# Curvature of a Bossung curve and the isofocal condition

**The statement under comment.** A symmetric bright space, printed at fixed dose with its in-focus edge at $x_0$, has the width

$$CD(z)=CD(0)+\frac{2\,I_2(x_0)}{|I_0'(x_0)|}\,z^2+o(z^2).$$

The curve is flat to order $z^2$ at the dose that places the edge where $I_2=0$. The comments below fix the symbols, prove the statement twice, list the premises of each proof, and work it out for 60 nm trenches.

## Comments on the symbols

**"Near focus."** The coordinate $x$ runs across the trench from its centre, and $z$ is the distance from the plane about which the image is even in focus. The intensity $I$ is relative to that of a clear mask. Near $z=0$,

$$I(x,z)=I_0(x)+z^2I_2(x)+o(z^2).$$

Thus $I_2$ is the coefficient of $z^2$, which is half the second derivative: $I_2=\tfrac12\,\partial^2I/\partial z^2$ at $z=0$. Whoever puts the full second derivative in its place doubles the curvature. A prime on $I_0$ or $I_2$ means $d/dx$.

**"At fixed dose."** Let $D$ be the clear-field dose and $E_{th}$ the dose at which the resist clears. The resist is removed where $D\,I>E_{th}$, that is, where

$$I>\theta,\qquad \theta=E_{th}/D .$$

A fixed dose is therefore a fixed threshold $\theta$, and a higher dose is a lower threshold. One Bossung curve is $CD$ against $z$ at one $\theta$.

**"Its edge."** The space is the interval $-x_e(z)<x<x_e(z)$ on which $I>\theta$, so $CD=2x_e$ and $x_0=x_e(0)$. At the right edge the intensity falls outwards, hence $I_0'(x_0)<0$ and $-I_0'(x_0)=|I_0'(x_0)|$. The modulus in the result comes from this sign. The factor 2 comes from the two edges, which move by equal amounts in opposite directions.

## First derivation: follow the edge

**Step 1: the edge is a smooth function of focus.** The edge obeys $I(x_e(z),z)=\theta$. Since $\partial I/\partial x\neq0$ at $(x_0,0)$, the implicit function theorem gives one edge near $x_0$ for each small $z$. It is twice continuously differentiable if $I$ is.

**Step 2: differentiate once.** Subscripts $x$ and $z$ on $I$ denote partial derivatives. Along the edge,

$$I_x\,x_e'+I_z=0 .$$

At $z=0$ the evenness of the image gives $I_z=0$, so $x_e'(0)=0$.

**Step 3: differentiate again.** The threshold is still constant, so

$$I_{xx}\,(x_e')^2+2I_{xz}\,x_e'+I_x\,x_e''+I_{zz}=0 .$$

The first two terms vanish at $z=0$ because $x_e'(0)=0$. With $I_{zz}=2I_2$ the rest reads

$$x_e''(0)=-\frac{2I_2(x_0)}{I_0'(x_0)}=\frac{2I_2(x_0)}{|I_0'(x_0)|}.$$

**Step 4: return to the width.** Taylor's theorem gives $x_e(z)=x_0+\tfrac12x_e''(0)z^2+o(z^2)$. The half cancels the 2 of Step 3. Doubling $x_e$ restores a 2 and yields the stated result.

**Step 5: the isofocal condition.** Because $I_0'(x_0)$ is finite and non-zero, the coefficient of $z^2$ vanishes exactly when $I_2(x_0)=0$. If $x_*$ is such a point, the dose that puts the edge there is

$$D_{iso}=\frac{E_{th}}{I_0(x_*)} .$$

## Second derivation: weigh the light above threshold

This route never differentiates the edge equation with respect to focus. It measures the exposure in excess of the threshold and compares two ways of changing it.

**Step 1: set up the excess.** Put $s=z^2$ and write $K(x,s)$ for the intensity as a function of $x$ and $s$. Then $K(x,0)=I_0(x)$ and $K_s(x,0)=I_2(x)$. Choose a window $a\le x\le b$ around the right edge in which $K_x<0$ for $0\le s\le s_1$. For thresholds $t$ near $\theta$ and small enough $s_1$, $K(a,s)>t>K(b,s)$. Each pair $(t,s)$ then has one edge $u(t,s)$ in the window. Define

$$G(t,s)=\int_a^b\max\big(K(x,s)-t,\,0\big)\,dx .$$

**Step 2: change the threshold.** Raising $t$ lowers the integrand at unit rate where $K>t$ and leaves it at zero where $K<t$. The single point $x=u$ has no length, and the difference quotients are bounded, so dominated convergence gives

$$\frac{\partial G}{\partial t}=-(u-a).$$

**Step 3: change the focus.** By the same argument,

$$\frac{\partial G}{\partial s}=\int_a^{u(t,s)}K_s(x,s)\,dx\equiv H(t,s).$$

**Step 4: differentiate $H$ by threshold.** At fixed $s$, $u$ is the inverse of the decreasing function $K(\cdot,s)$, so $\partial u/\partial t=1/K_x$. Hence

$$\frac{\partial H}{\partial t}=\frac{K_s(u,s)}{K_x(u,s)} .$$

This is continuous in $t$ and $s$ because $u$ is. Indeed, $K(u-\varepsilon,s)>t>K(u+\varepsilon,s)$ survives small changes of $t$ and $s$, which confines the new edge to within $\varepsilon$ of the old one.

**Step 5: join the two.** Integrate Step 3 over focus:

$$G(t,s)-G(t,0)=\int_0^sH(t,s')\,ds' .$$

Differentiate by $t$, with Step 2 on the left and Step 4 on the right, and set $t=\theta$:

$$u(\theta,s)-u(\theta,0)=\int_0^s\frac{K_s}{|K_x|}\,ds' ,$$

where the integrand is taken at the edge $u(\theta,s')$. This holds for finite $s\le s_1$. Divide by $s$ and let $s\to0$. Continuity of the integrand gives the limit $I_2(x_0)/|I_0'(x_0)|$. With $s=z^2$ and two mirror-image edges,

$$CD(z)-CD(0)=\frac{2I_2(x_0)}{|I_0'(x_0)|}z^2+o(z^2).$$

The leading coefficient is again zero exactly when $I_2(x_0)=0$.

## What each route assumes

**Both routes** assume:

- a resist that clears at one fixed local threshold;
- an image symmetric about the trench centre;
- one bright interval per trench throughout the focus range considered;
- a non-zero intensity slope at the edge.

**The first route** adds that $I$ is twice continuously differentiable in $x$ and $z$ around $(x_0,0)$, and that $I_z=0$ at that point. Its information is local: it uses derivatives at one point of the image.

**The second route** adds that $K$, $K_x$ and $K_s$ are continuous in the window for $0\le s\le s_1$. Evenness in focus enters through the use of $s=z^2$ as the variable. No second derivative in $x$ and no mixed derivative is needed. In return for premises over a whole window, it gives the finite-focus integral of Step 5.

## Comments on a trench that can be solved

**The model.** Take trenches of target width 60 nm at a pitch $p$ of 180 nm, imaged with an ArF laser at an assumed vacuum wavelength $\lambda$ of 193 nm. The assumed numerical aperture is 1.35, and the image lies in a uniform liquid of assumed index $n$ = 1.44. Illumination is coherent and on axis, with the electric field parallel to the trenches. The mask is thin and binary, with an opening of $w$ = 60 nm at image scale. The lens has no aberrations and passes each order inside its aperture with unchanged amplitude.

The first orders travel at a transverse index $\lambda/p$ = 1.07, inside the aperture. The second orders, at 2.14, are outside it. Three beams remain. Their amplitudes are the Fourier coefficients of the mask:

$$A_0=\frac wp,\qquad A_1=A_{-1}=\frac{1}{\pi}\sin\frac{\pi w}{p}.$$

**Where $z^2$ comes from.** Relative to the axial beam, both first orders acquire the phase $\varphi=\kappa z$ in magnitude, with

$$\kappa=\frac{2\pi}{\lambda}\left(n-\sqrt{n^2-(\lambda/p)^2}\right).$$

With $k=2\pi/p$ the field is $A_0+2A_1e^{-i\varphi}\cos kx$ up to a common phase, and its squared modulus is

$$I=A_0^2+4A_0A_1\cos\varphi\,\cos kx+4A_1^2\cos^2kx .$$

Focus enters through $\cos\varphi$, so the image is even in $z$. Expanding $\cos\varphi=1-\kappa^2z^2/2+\dots$ gives

$$I_2=-2A_0A_1\kappa^2\cos kx,$$

$$I_0'=-4A_1k\sin kx\,(A_0+2A_1\cos kx).$$

**The curvature.** Let $q=kx_0=\pi\,CD(0)/p$, with $0<q<\pi$ and $A_0+2A_1\cos q>0$. The general result becomes

$$CD(z)-CD(0)=-\frac{\kappa^2A_0\cos q}{k\sin q\,(A_0+2A_1\cos q)}\,z^2+o(z^2).$$

For the 60 nm trench the coefficient is −0.00220 nm⁻¹. The minus sign means that the trench narrows as it leaves focus.

**A check without expansion.** At fixed $\theta=(A_0+2A_1\cos q)^2$ the threshold equation is quadratic in $\cos kx$. The edge nearest the bright centre is its larger root, so

$$CD(z)=\frac p\pi\arccos\frac{-A_0\cos\varphi+\sqrt{\theta-A_0^2\sin^2\varphi}}{2A_1}.$$

The table compares this width with the quadratic law at a defocus of 20 nm. Doses are relative to the dose that prints 60 nm in focus.

| In-focus width (nm) | Relative dose | Quadratic change (nm) | Change from the root (nm) |
|---|---|---|---|
| 60 | 1 | -0.88 | -0.89 |
| 75 | 1.64 | -0.52 | -0.53 |
| 90 | 3.34 | 0 | 0 |
| 95 | 4.56 | 0.28 | 0.30 |

The curvature changes sign between the second and fourth rows. The third row is the isofocal one.

How does the printed width change through focus when only the dose sets its in-focus value? The change $CD(z)-CD(0)$ from the root is plotted against defocus for the in-focus widths 60, 75, 90 and 95 nm, with the mask opening held at 60 nm and the pitch at 180 nm. The two narrowest trenches shrink on either side of focus, the widest one grows, and the one at half the pitch keeps its width.

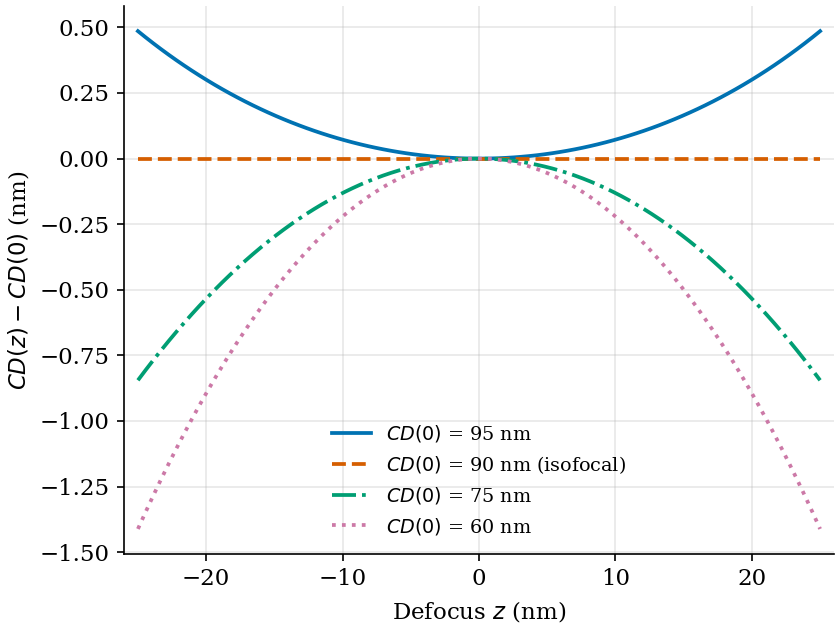

**"The dose that puts the edge where $I_2=0$" is not the dose to size.** In this model $I_2=0$ at $kx=\pi/2$, so the isofocal width is half the pitch, 90 nm. The target width is 60 nm. Dose alone can reach either the target or the flat curve, but not both.

Changing the mask opening does not resolve this. For any opening $0<w<p$, both $A_0$ and $A_1$ are positive, and $I_2$ stays proportional to $\cos kx$. The opening changes the dose needed to reach the isofocal edge while leaving that edge in place.

**A flat edge can still lose its space.** At $kx=\pi/2$ the model intensity equals $A_0^2$ for every $\varphi$, so this edge position is fixed beyond order $z^2$. The centre of the dark line, at $kx=\pi$, has the intensity

$$A_0^2-4A_0A_1\cos\varphi+4A_1^2 .$$

It exceeds the isofocal threshold $A_0^2$ once $\cos\varphi<A_1/A_0$. At a defocus of 38.3 nm the line therefore begins to clear from its middle. The premise of one bright interval per trench then fails, although the marked edge has not moved.

## Comments on the words that carry the most

**"Flat to this order."** Let a parameter $\varepsilon$ change the image smoothly as $I=J_0+\varepsilon J_1+\varepsilon^2J_2+\dots$, and write the edge as $x_e=x_0+\varepsilon x_1+\varepsilon^2x_2+\dots$. Equating powers of $\varepsilon$ in $I=\theta$ gives

$$x_1=-\frac{J_1}{J_0'},\qquad x_2=-\frac{J_2+J_1'x_1+\tfrac12J_0''x_1^2}{J_0'},$$

all taken at $x_0$. Choose $\varepsilon=z^2$, $J_0=I_0$, $J_1=I_2$ and $J_2=I_4$, where $I_4$ is the coefficient of $z^4$ in the image. At the isofocal dose $x_1=0$, and

$$CD(z)=CD(0)+\frac{2I_4(x_0)}{|I_0'(x_0)|}z^4+o(z^4).$$

The condition $I_2=0$ thus removes the parabola and leaves a quartic unless $I_4$ vanishes at the same edge. For the model trench of 60 nm, which is not isofocal, the quartic term adds -0.015 nm to the quadratic change at 20 nm defocus.

**"Even in focus."** The same expansion with $\varepsilon=z$ covers an image that has a linear term $zI_1(x)$. The edge then moves at first order by $-zI_1/I_0'$, and its $z^2$ coefficient is

$$x_2=-\frac{I_2+I_1'x_1+\tfrac12I_0''x_1^2}{I_0'},\qquad x_1=-\frac{I_1}{I_0'} .$$

In that case $I_2=0$ alone ensures neither zero slope nor zero curvature. The isofocal condition in its short form rests on $I_1=0$.

**"The dose that puts the edge there" presumes such an edge.** Consider a periodic image formed by finitely many orders under one coherent plane wave, with the field parallel to the trenches. Defocus multiplies each order by a phase factor. The mean of $I$ over a period is the sum of the squared moduli of the orders, so it does not depend on $z$. Hence

$$\int_0^pI_2(x)\,dx=0 ,$$

and the continuous function $I_2$ has at least one zero in each period. That zero is a usable isofocal edge if $I_0'\ne0$ there and the matching threshold leaves one bright interval per trench.

**Defocus read as a dose error.** In focus the edge obeys $I_0(x_0)=E_{th}/D$. Differentiating by $\ln D$ gives $I_0'\,dx_0/d\ln D=-\theta$, so

$$\frac{dCD}{d\ln D}=\frac{2\theta}{|I_0'(x_0)|}.$$

Since $\theta=I_0(x_0)$, the quadratic change can be written as

$$CD(z)-CD(0)=\frac{dCD}{d\ln D}\;\frac{z^2I_2(x_0)}{I_0(x_0)}+o(z^2).$$

To this order, defocus moves the edge as a fractional dose change of $z^2I_2/I_0$ would. At given $I_0(x_0)$ and given non-zero $I_2(x_0)$, a larger $|I_0'(x_0)|$ reduces the magnitude of the response to both. The isofocal edge is the one at which the equivalent dose change is zero, whatever the slope.